# Non-crossing rule and the gap at an avoided crossing

## Statement

Consider a diatomic molecule with nuclei fixed at distance $R$ and a real, spin-free Hamiltonian that depends smoothly on $R$. Let two levels belong to a two-dimensional invariant space with a smooth, real, orthonormal basis $|1\rangle,|2\rangle$, called diabatic. Write

$$H=\begin{pmatrix}H_{11}&H_{12}\\H_{12}&H_{22}\end{pmatrix},\qquad D=H_{22}-H_{11},\qquad U=H_{12}.$$

**Levels.** The eigenvalues (adiabatic energies) and their gap are

$$E_\pm=\frac{H_{11}+H_{22}}{2}\pm\frac G2,\qquad G=\sqrt{D^2+4U^2}.\tag{1}$$

**Non-crossing rule.** Degeneracy requires both $D=0$ and $U=0$. For states of different symmetry $U$ vanishes identically, and the levels can cross. For states of equal symmetry these are two conditions on the single variable $R$. A degeneracy is then accidental: an arbitrarily small perturbation of the same symmetry removes it.

**Gap.** At a diabatic crossing $R_x$, where $D=0$, the gap is $2|U(R_x)|$. This is the minimum gap if $U$ is constant. If $U\,dU/dR\neq0$ at $R_x$, the minimum is smaller.

**Ionic–covalent pair.** Let atom M have ionization energy IE and atom X electron affinity EA, with $\Delta=\mathrm{IE}-\mathrm{EA}>0$. For point ions and a flat covalent curve,

$$R_x=\frac{k}{\Delta},\qquad k=\frac{e^2}{4\pi\varepsilon_0},\tag{2}$$

where $k$ = 14.40 eV Å.

## Proof of the general statements

With $m=(H_{11}+H_{22})/2$, the secular equation is

$$\det(H-E)=(E-m)^2-\frac{D^2}{4}-U^2=0,$$

and its roots are Eq. (1). The gap is therefore the distance of the point $(D,2U)$ from the origin of a plane. As $R$ varies, this point traces a smooth curve, and a degeneracy is a passage through the origin.

Let a Hermitian symmetry operator $Q$ commute with $H$, with $Q|j\rangle=q_j|j\rangle$. The off-diagonal element of $[Q,H]=0$ gives $(q_1-q_2)U=0$. For $q_1\neq q_2$ the curve is confined to the $D$ axis. A sign change of $D$ then forces a crossing, which survives any sufficiently small perturbation that keeps the symmetry.

For equal symmetry $U$ is unconstrained. Adding a constant real symmetric matrix to $H$ shifts the curve by some vector $(a,b)$. The shifted curve meets the origin if and only if $(-a,-b)$ lies on the original curve. A smooth curve has zero area, so almost every shift, however small, leaves no degeneracy.

Setting $D=0$ in Eq. (1) gives $G=2|U|$. For constant $U$ this is the minimum, because $D^2\ge0$. In general,

$$\left.\frac{dG^2}{dR}\right|_{R_x}=8U\frac{dU}{dR}.\tag{3}$$

If this derivative is nonzero, $G$ falls below $2|U(R_x)|$ on one side of $R_x$.

## Two-state model of an alkali halide

Take a model molecule MX of the NaCl kind at large $R$, with two orthonormal ${}^1\Sigma^+$ states. State $|1\rangle$ is the singlet-coupled pair of neutral atoms, and state $|2\rangle$ is the closed-shell pair M⁺X⁻. The model takes the ions as unpolarizable point charges, gives the neutral atoms no diagonal interaction and puts their energy at zero. Transferring an electron costs $\Delta$, and the ions attract with energy $-k/R$. With a constant coupling $U_0>0$ over the interval considered,

$$H=\begin{pmatrix}0&U_0\\U_0&\Delta-k/R\end{pmatrix}.$$

Here $D=\Delta-k/R$, whose zero is Eq. (2). The levels are

$$E_\pm=\frac12\left(\Delta-\frac kR\right)\pm\frac12\sqrt{\left(\Delta-\frac kR\right)^2+4U_0^2}.$$

Their product is $\det H=-U_0^2<0$, so $E_-<0<E_+$ throughout the interval: the levels do not meet.

The projector on the lower state is $(E_+-H)/G$. Its second diagonal element is the ionic weight of that state,

$$w=\frac{E_+-H_{22}}{G}=\frac12\left(1-\frac DG\right).$$

The lower state is thus mainly ionic for $R<R_x$, mainly covalent for $R>R_x$, and an equal mixture at $R_x$.

Define the mixing region by $|D|\le2U_0$. For $2U_0<\Delta$ its ends and width are

$$R_1=\frac{k}{\Delta+2U_0},\qquad R_2=\frac{k}{\Delta-2U_0},\qquad R_2-R_1=\frac{4kU_0}{\Delta^2-4U_0^2}.$$

At both ends $G=2\sqrt2\,U_0$, while $w=\tfrac12(1+1/\sqrt2)$ at $R_1$ and $w=\tfrac12(1-1/\sqrt2)$ at $R_2$.

Assume the model parameters $\Delta$ = 1.5 eV and $U_0$ = 0.05 eV for $R$ between 7 and 14 Å. The model then has $R_x$ = 9.60 Å, a minimum gap of 100.0 meV and a mixing region 1.29 Å wide.

Whereas the diabatic energies $H_{11}=0$ and $H_{22}=\Delta-k/R$ cross at $R_x$, the adiabatic levels $E_\pm$ stay at least $2U_0$ = 100.0 meV apart, as the plot against $R$ shows for $\Delta$ = 1.5 eV and $U_0$ = 0.05 eV. The two pairs of curves differ most in the mixing region between $R_1$ and $R_2$. As $R$ increases through this region, $E_-$ passes from the ionic curve to the covalent one, and $E_+$ does the reverse.

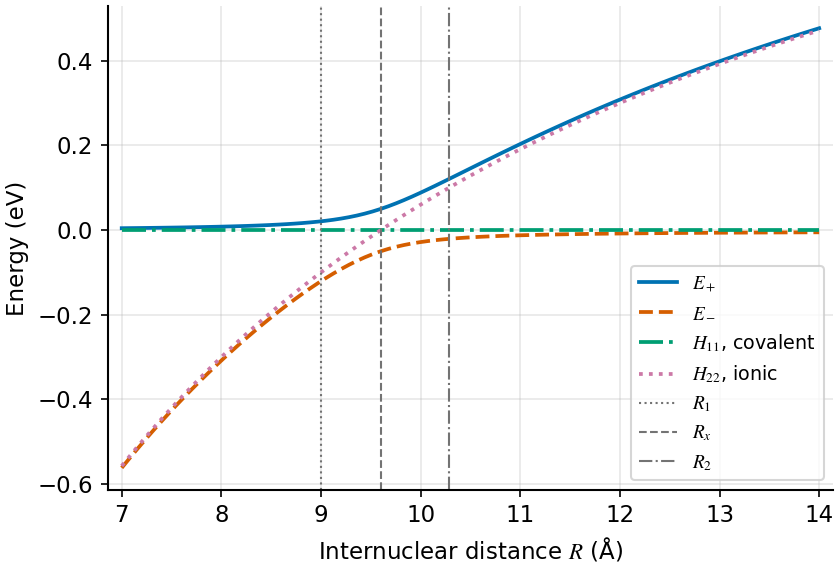

| $R$ (Å) | $E_-$ (eV) | $E_+$ (eV) | $G$ (eV) | $w$ |
|---|---|---|---|---|
| 7.00 | -0.562 | 0.004 | 0.566 | 0.992 |
| 9.00 ($R_1$) | -0.121 | 0.021 | 0.141 | 0.854 |
| 9.60 ($R_x$) | -0.050 | 0.050 | 0.100 | 0.500 |
| 10.29 ($R_2$) | -0.021 | 0.121 | 0.141 | 0.146 |
| 14.00 | -0.005 | 0.477 | 0.482 | 0.011 |

## Comparison with the general statement

In the model the point $(D,2U)$ moves along a line parallel to the $D$ axis at distance $2U_0$, which is the minimum gap. For $U_0=0$, as for states of different symmetry, the line passes through the origin and the levels cross at $R_x$.

To illustrate Eq. (3), assume instead the coupling $U=U_0u$ with $u=R_x/R$, which has the same value at $R_x$. Then $D=\Delta(1-u)$, and completing the square gives

$$G^2=(\Delta^2+4U_0^2)(u-u_0)^2+\frac{4U_0^2\Delta^2}{\Delta^2+4U_0^2},\qquad u_0=\frac{\Delta^2}{\Delta^2+4U_0^2}.$$

The closest approach is at $u=u_0$:

$$R_{\min}=R_x\left(1+\frac{4U_0^2}{\Delta^2}\right),\qquad G_{\min}=\frac{2U_0}{\sqrt{1+4U_0^2/\Delta^2}}.$$

With the assumed parameters, $R_{\min}$ = 9.64 Å and $G_{\min}$ = 99.8 meV. The levels still avoid each other, but the minimum has moved toward weaker coupling and lies below the gap of 100.0 meV at $R_x$.